\section*{Wire bow in a flat-faced germanium block: what changes it, and by how much?}

A diamond wire is fed into a flat-faced germanium block. The middle of the wire lags behind its ends, and this lag is the bow. Suppose one condition is changed: the tension, the wire speed, the cut length, the feed, the shape of the disturbance or the place of the guides. Does the bow settle faster or slower, does it end up larger or smaller, and by what factor?

The answers follow from a diffusion equation for the bow. Let $K$ be the cutting coefficient, $V$ the wire speed, $T$ the tension and $L$ the cut length. With the guides at the block faces, the slowest bow mode decays by a factor $e$ in the time
\begin{equation}
\tau=\frac{L^2}{\pi^2 K V T}.
\label{eq:tau}
\end{equation}

\subsection*{Conventions and premises}

The coordinate $x$ runs along the wire from $x=0$, where it enters the block, to $x=L$, where it leaves. The depth $y(x,t)$ of the cut front is measured from the flat entry face, positive into the block. At $t=0$ the straight wire touches this face along its whole length. The guides sit at $x=0$ and $x=L$ and advance into the block at the feed speed $v_f$, so $y=v_f t$ at both ends. The bow is the lag behind the feed position,
\begin{equation}
b(x,t)=v_f t-y(x,t),
\label{eq:bow}
\end{equation}
and it is positive when the wire trails.

The premises are these:
\begin{itemize}
\item The front advances at the local speed $KVq$, where $q$ is the load per length between wire and block. $K$ then has the unit m/N.
\item $K$, $V$ and $T$ are uniform along the cut and constant between deliberate changes.
\item Slopes are small, so their squares are dropped. The wire's mass and bending stiffness are left out of the force balance.
\item Wire and front stay in contact, which requires $q\ge 0$, and the wire has not yet reached the far face.
\end{itemize}

\subsection*{From force balance to diffusion}

On a wire element of length $dx$ the tension exerts the transverse force $T\,y_{xx}\,dx$ in the direction of positive $y$. The block pushes back with $q\,dx$. The two balance:
\begin{equation}
q=T\,\frac{\partial^2 y}{\partial x^2}=-T\,\frac{\partial^2 b}{\partial x^2}.
\label{eq:string}
\end{equation}
Inserting this load into the cutting law gives a diffusion equation for the front,
\begin{equation}
\frac{\partial y}{\partial t}=D\,\frac{\partial^2 y}{\partial x^2},\qquad D=KVT.
\label{eq:diff}
\end{equation}
For the bow it reads
\begin{equation}
\frac{\partial b}{\partial t}=v_f+D\,\frac{\partial^2 b}{\partial x^2},\qquad b(0,t)=b(L,t)=0.
\label{eq:bowdiff}
\end{equation}
The feed builds bow and curvature removes it. When the two cancel, the profile is steady:
\begin{equation}
b_s(x)=\frac{v_f\,x(L-x)}{2D},\qquad B=b_s(L/2)=\frac{v_f L^2}{8D}.
\label{eq:steady}
\end{equation}
In this state every point of the front advances at $v_f$, so the cutting law fixes the load at
\begin{equation}
q_s=\frac{v_f}{KV}.
\label{eq:load}
\end{equation}
The tension does not enter $q_s$.

The deviation $w=b-b_s$ obeys $w_t=D\,w_{xx}$ and vanishes at both ends. It is therefore a sum of the modes
\begin{equation}
w_n=A_n\sin\frac{n\pi x}{L}\;e^{-n^2t/\tau},\qquad n=1,2,3,\dots
\label{eq:modes}
\end{equation}
with $\tau$ from Eq.~(\ref{eq:tau}). The mode $n=1$ is the slowest. Added to the steady profile, a single mode changes the load by at most $T|A_n|n^2\pi^2/L^2$. Contact is kept if this does not exceed $q_s$, that is, if $|A_n|\le v_f\tau/n^2$.

\subsection*{Entry into the flat face}

At first contact $b=0$, so the deviation is $-b_s$. Expanding $b_s$ in sines leaves odd $n$, and the bow at the centre is
\begin{equation}
b(L/2,t)=B\,[1-S(t/\tau)],\qquad
S(s)=\frac{32}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}\,e^{-(2k+1)^2 s}.
\label{eq:entry}
\end{equation}
Contact holds throughout the entry. The rate $b_t$ itself obeys the diffusion equation, vanishes at the ends and starts at $v_f$ in between. By the maximum principle it stays between 0 and $v_f$. The front speed $v_f-b_t$ is then never negative, and neither is $q$.

The centre reaches $9/10$ of $B$ when $S=1/10$. Keeping the first term of the sum gives
\begin{equation}
t_{90}=\tau\,\ln\frac{320}{\pi^3}.
\label{eq:t90}
\end{equation}
The higher terms shift this time by less than one part in a million. With the guides at the block faces, a change of $K$, $V$, $T$, $L$ or $v_f$ thus alters entry time and relaxation time by the same factor.

\subsection*{Reference state}

The block has $L=100$~mm and is cut with $V=15$~m/s, $T=25$~N and $v_f=0.015$~mm/s. The cutting coefficient is assumed to be $K=30$~nm/N. The times, bows and loads below therefore belong to this model block and are not material constants of germanium.

The diffusivity is 11.25~mm$^2$/s. From it follow $\tau=90.1$~s, $B=1.67$~mm and $t_{90}=210$~s. The steady load is 33.3~N/m. During the entry time $t_{90}$ the feed covers 3.15~mm.

Each change below starts again from this reference state.

\subsection*{Change 1: tension raised from 25 to 30 N}

\textbf{Reasoning.} It is tempting to say that a tighter wire presses harder. In the steady state it does not: the front must advance at $v_f$, and this fixes the load. The tighter wire supplies the same load with less curvature, so the bow is smaller. During relaxation a given curvature produces more load and faster removal, so the time is shorter too.

\textbf{Calculation.} Both $\tau$ and $B$ vary as $1/T$. Their common factor is 0.833. The time falls to 75.1~s and the bow to 1.39~mm, while the steady load stays at 33.3~N/m.

\subsection*{Change 2: wire speed lowered from 15 to 10 m/s}

\textbf{Reasoning.} A slower wire removes less material under the same load. To keep up with the feed it must be pressed harder, and at fixed tension more load means more curvature. The bow grows. A disturbance also lasts longer, because its extra curvature now gives a smaller extra cutting speed.

\textbf{Calculation.} Both $\tau$ and $B$ vary as $1/V$ and rise by the factor 1.50, to 135~s and 2.50~mm. The load rises by the same factor, to 50~N/m. This separates the two controls: tension changes the bow at constant load, whereas speed changes both.

\subsection*{Change 3: cut length increased from 100 to 150 mm}

\textbf{Reasoning.} The load per length is unchanged, and so is the steady curvature. The same curvature over a longer chord gives a deeper arc, in proportion to the square of the chord. Relaxation slows by the same power: an arc of given height has a curvature that falls as $1/L^2$, and curvature drives the removal.

\textbf{Calculation.} The factor is $(L'/L)^2=2.25$, where $L'$ is the new length. The time becomes 203~s and the bow 3.75~mm. To return to the reference values at this length, the product $KVT$ would have to rise by the same factor.

\subsection*{Change 4: feed speed raised from 0.015 to 0.03 mm/s}

\textbf{Reasoning.} The wire must cut faster, so it needs more load and more curvature. The bow grows in proportion. One might expect the larger load to hasten the settling as well. But Eq.~(\ref{eq:bowdiff}) is linear and the feed enters it as a source, not as a coefficient. There is more bow to build, and it is built at a proportionally higher rate.

\textbf{Calculation.} The bow doubles to 3.33~mm and the load to 66.7~N/m. The time $\tau$ stays at 90.1~s. The feed depth passed during entry, $v_f t_{90}$, doubles to 6.31~mm.

\subsection*{Change 5: feed stopped after the steady state is reached}

\textbf{Reasoning.} The guides stand still, but the wire is still curved and still under tension. It keeps pressing on the front, and its middle goes on cutting until the wire is straight. The bow therefore falls. The decay time does not change, since $v_f$ is absent from $D$.

\textbf{Calculation.} With $v_f=0$ and the old profile $b_s$ as the starting shape, the centre follows
\begin{equation}
b(L/2,t)=B\,S(t/\tau),
\label{eq:dwell}
\end{equation}
where $t$ now counts from the stop and $B$ is the bow before it. After 210~s one tenth of the bow is left, which is 0.167~mm. The load starts at $q_s$, obeys the same diffusion equation and is zero at the ends. It stays non-negative, so contact is kept.

\subsection*{Change 6: a ripple of three arcs instead of a single bow}

\textbf{Reasoning.} Let the disturbance on the steady profile be the mode $n=3$. It has two fixed nodes inside the block, and each arc between neighbouring nodes relaxes like a bow in a block of length $L/3$. Since time goes with the square of length, the ripple dies sooner.

\textbf{Calculation.} The factor is $1/9$, and the decay time is 10.0~s. The condition for contact allows ripple amplitudes up to $v_f\tau/9=0.150$~mm. The final steady bow is unchanged.

\subsection*{Change 7: both guides drawn back by 20 mm}

\textbf{Reasoning.} Each guide now stands at a distance $a$ from its block face, with a straight piece of free wire between them. The faces no longer hold the wire at the feed position, so the bow at the faces is positive and the bow at the centre grows. The total load $q_sL$ is still carried by the two ends, so the slope at each face is still $q_sL/(2T)=4B/L$. Each free piece adds $a$ times this slope to the lag, and the centre bow becomes $B(1+4a/L)$.

The decay slows as well, and its factor can be bracketed before any equation is solved. The slowest mode is a sine arc that would reach zero somewhere beyond each face. Its tangent at the face reaches zero at the guide. The arc is concave and lies below its tangent, so it reaches zero before the guide. The effective length lies between $L$ and $L+2a$, and the time factor between 1 and $(1+2a/L)^2=1.96$.

\textbf{Calculation.} A straight free piece at each end means
\begin{equation}
b(0,t)=a\,b_x(0,t),\qquad b(L,t)=-a\,b_x(L,t).
\label{eq:robin}
\end{equation}
The slowest mode is symmetric, $\cos[2z(x/L-1/2)]$. Equation~(\ref{eq:robin}) then requires
\begin{equation}
z\tan z=\frac{L}{2a},\qquad 0<z<\frac{\pi}{2},\qquad
\tau'=\frac{L^2}{4z^2D}.
\label{eq:guide}
\end{equation}
For $a\to0$ the root tends to $\pi/2$ and $\tau'$ returns to $\tau$. Here $z=1.142$, and the time rises by the factor 1.89, to 170~s. The centre bow rises by the factor 1.80, to 3~mm. The two factors differ because $a/L$ enters the bow through $1+4a/L$ and the decay time through the root $z$.

Guide distance $a$ is varied in the figure at fixed $L=100$~mm, and the factors for decay time and centre bow are plotted together with the upper bound on the time factor. For small $a$ the two factors rise almost together. Farther out the decay time grows more than the bow, but it stays below its bound.

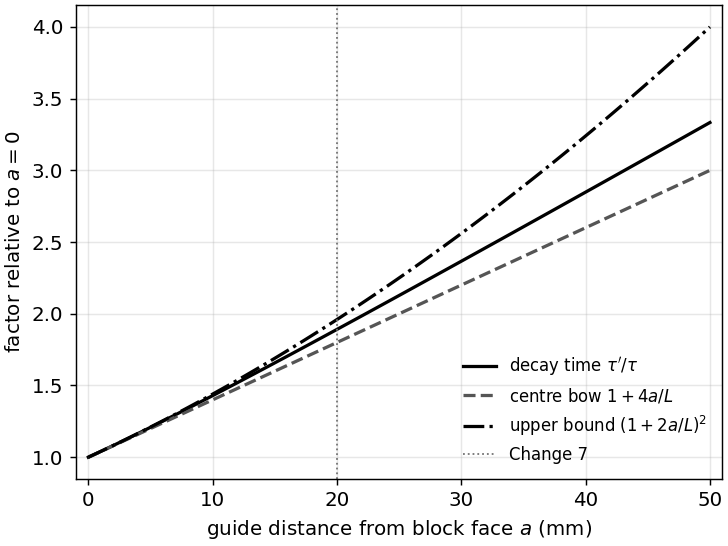

\subsection*{Change 8: a worn wire, and the tension that makes up for it}

\textbf{Reasoning.} Let wear lower the assumed cutting coefficient from 30 to 24~nm/N. This acts like a slower wire: more load, more bow, longer decay. Since $\tau$ and $B$ contain $K$, $V$ and $T$ through their product alone, a higher tension can restore both. It cannot restore the load, which does not depend on $T$.

\textbf{Calculation.} Wear alone raises $\tau$ to 113~s and $B$ to 2.08~mm. The tension that restores both is $TK/K'=31.25$~N, with $K'$ the worn coefficient. The steady load remains at 41.7~N/m, above the reference by the factor 1.25.

\subsection*{Summary}

\begin{center}
\begin{tabular}{lccc}
\hline
State & $\tau$ (s) & centre bow (mm) & $q_s$ (N/m)\\
\hline
Reference & 90.1 & 1.67 & 33.3\\
Higher tension & 75.1 & 1.39 & 33.3\\
Slower wire & 135 & 2.50 & 50\\
Longer cut & 203 & 3.75 & 33.3\\
Faster feed & 90.1 & 3.33 & 66.7\\
Guides drawn back & 170 & 3 & 33.3\\
Worn wire & 113 & 2.08 & 41.7\\
Worn wire, tension raised & 90.1 & 1.67 & 41.7\\
\hline
\end{tabular}
\end{center}

The largest squared slope in these steady states is 0.018, which is the size of the terms dropped next to 1 in the small-slope premise.

With the guides at the block faces, the steady centre bow is $B=(q_s/T)\,L^2/8$. The load needed to follow the feed and the tension fix the curvature $q_s/T$, and the cut length turns curvature into bow. For the decay time, the feed drops out, and what remains is the square of the cut length divided by $KVT$. Drawing the guides back by $a$ leaves the steady load and curvature as they are. It adds the lag of the free pieces to the bow, and in the decay time it replaces $L$ by an effective length between $L$ and $L+2a$.